# Overlay tolerance for N placed dies: limits and scaling

Let $N$ dies be placed, each aligned to the same base. The offsets $x$ and $y$ of a die from the base are independent Gaussian variables with zero mean and standard deviation $\sigma$ on each axis, and different dies are independent. The stack succeeds if every die has $r=\sqrt{x^2+y^2}\le d$. The tolerance $d$ therefore limits offsets from the base, not offsets between neighbouring dies.

## Exact result

In polar coordinates, one die succeeds with probability

$$p=\int_0^d \frac{r}{\sigma^2}e^{-r^2/2\sigma^2}\,dr=1-e^{-u},\qquad u=\frac{d^2}{2\sigma^2}.$$

Independence gives the stack yield $Y=(1-e^{-u})^N$.

## Dimensional analysis

Since $d$ and $\sigma$ are the two lengths, $d/\sigma$ depends on the pure numbers $N$ and $Y$. Solving for $u$ shows that they enter through one combination:

$$u=-\ln\left(1-e^{-\lambda}\right),\qquad \lambda=\frac{\ln(1/Y)}{N}.$$

At fixed $N$ and $Y$, $d$ is proportional to $\sigma$.

## Required tolerance: regimes of N and Y

**Small $\lambda$ (large $N$ at fixed $Y$).** Here $\lambda/(1-e^{-\lambda})=1+\lambda/2+\dots$, so $u=\ln(1/\lambda)+\lambda/2+\dots$ and

$$d\simeq\sigma\sqrt{2\ln\frac{N}{\ln(1/Y)}}\left[1+\frac{\lambda}{4\ln(1/\lambda)}\right].$$

Because $1-e^{-\lambda}<\lambda$, the leading form lies below the exact $d$.

**Yield near one.** With $\epsilon=1-Y$ and fixed $N$, expanding $1-(1-\epsilon)^{1/N}$ gives

$$u\simeq\ln\frac{N}{\epsilon}-\frac{\epsilon}{2}\left(1-\frac1N\right).$$

**Large $\lambda$ ($N\ll\ln(1/Y)$).** Expanding the logarithm in $e^{-\lambda}=Y^{1/N}$ gives

$$u\simeq Y^{1/N}+\tfrac12Y^{2/N},\qquad d\simeq\sqrt2\,\sigma\,Y^{1/(2N)}\left[1+\tfrac14Y^{1/N}\right].$$

**Crossover.** The relation $e^{-u}+e^{-\lambda}=1$ is symmetric in $u$ and $\lambda$. Its symmetric point $u=\lambda=\ln2$ separates the regimes, at $N_c=\ln(1/Y)/\ln2$ and $d_c=\sigma\sqrt{2\ln2}$. For $Y>1/2$, $N_c<1$, so every stack lies on the small-$\lambda$ side.

The exact tolerance is compared with its two limiting forms, $u\simeq\ln(1/\lambda)+\lambda/2$ and $u\simeq e^{-\lambda}+\tfrac12e^{-2\lambda}$, each drawn as $d/\sigma=\sqrt{2u}$ against $\lambda$, so that no separate choice of $N$, $Y$ or $\sigma$ is needed. Each form follows the exact curve on its own side of $\lambda=\ln2$ and departs from it well into the other: the small-$\lambda$ form ends up too high, the large-$\lambda$ form too low.

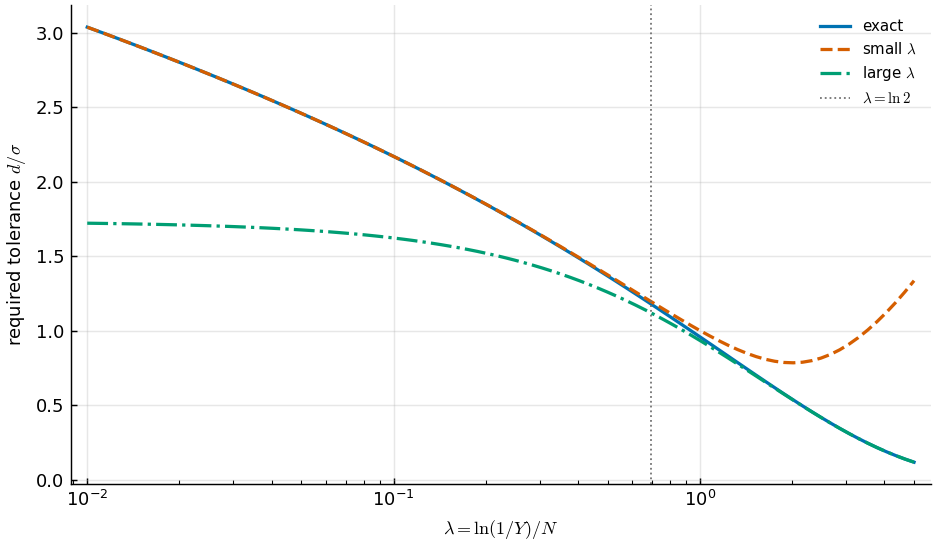

## Yield at a fixed window: regimes of d and σ

| Regime | Yield with leading correction | Correction scale |
|---|---|---|
| large $d/\sigma$ | $1-Ne^{-u}+\tfrac12N(N-1)e^{-2u}$ | $Ne^{-u}=1$ at $d=\sigma\sqrt{2\ln N}$ |
| small $d/\sigma$ | $u^N(1-Nu/2)$ | $Nu/2=1$ at $d=2\sigma/\sqrt N$ |

The first row is the binomial expansion. The second uses $1-e^{-u}=u(1-u/2+\dots)$. The small-$d$ scale lies below the large-$d$ scale if $N\ln N>2$, that is, for $N\ge3$; between them both $Ne^{-u}$ and $Nu/2$ exceed one.

## Twelve memory dies

Take $N=12$ dies on a base, an assumed $\sigma=100$ nm and a target yield $Y=0.99$.

- The exact tolerance is $d=376.4$ nm; a single die at the same yield needs 303.5 nm.
- The leading large-$N$ formula falls short by 0.0111 nm.
- The correction scales for the yield are 223 nm (large $d$) and 57.7 nm (small $d$).
- A window of 300 nm gives a yield of 0.8745; the expansion in the first table row gives 0.8748.
- Reaching the target within that window requires $\sigma=79.7$ nm.

These values belong to the model with the assumed $\sigma$. At fixed $N$ and $Y$, halving $\sigma$ halves the required $d$. Doubling $N$ at fixed $Y$ adds $2\sigma^2\ln(1+Y^{1/(2N)})$ to $d^2$, which tends to $2\sigma^2\ln2$ at large $N$.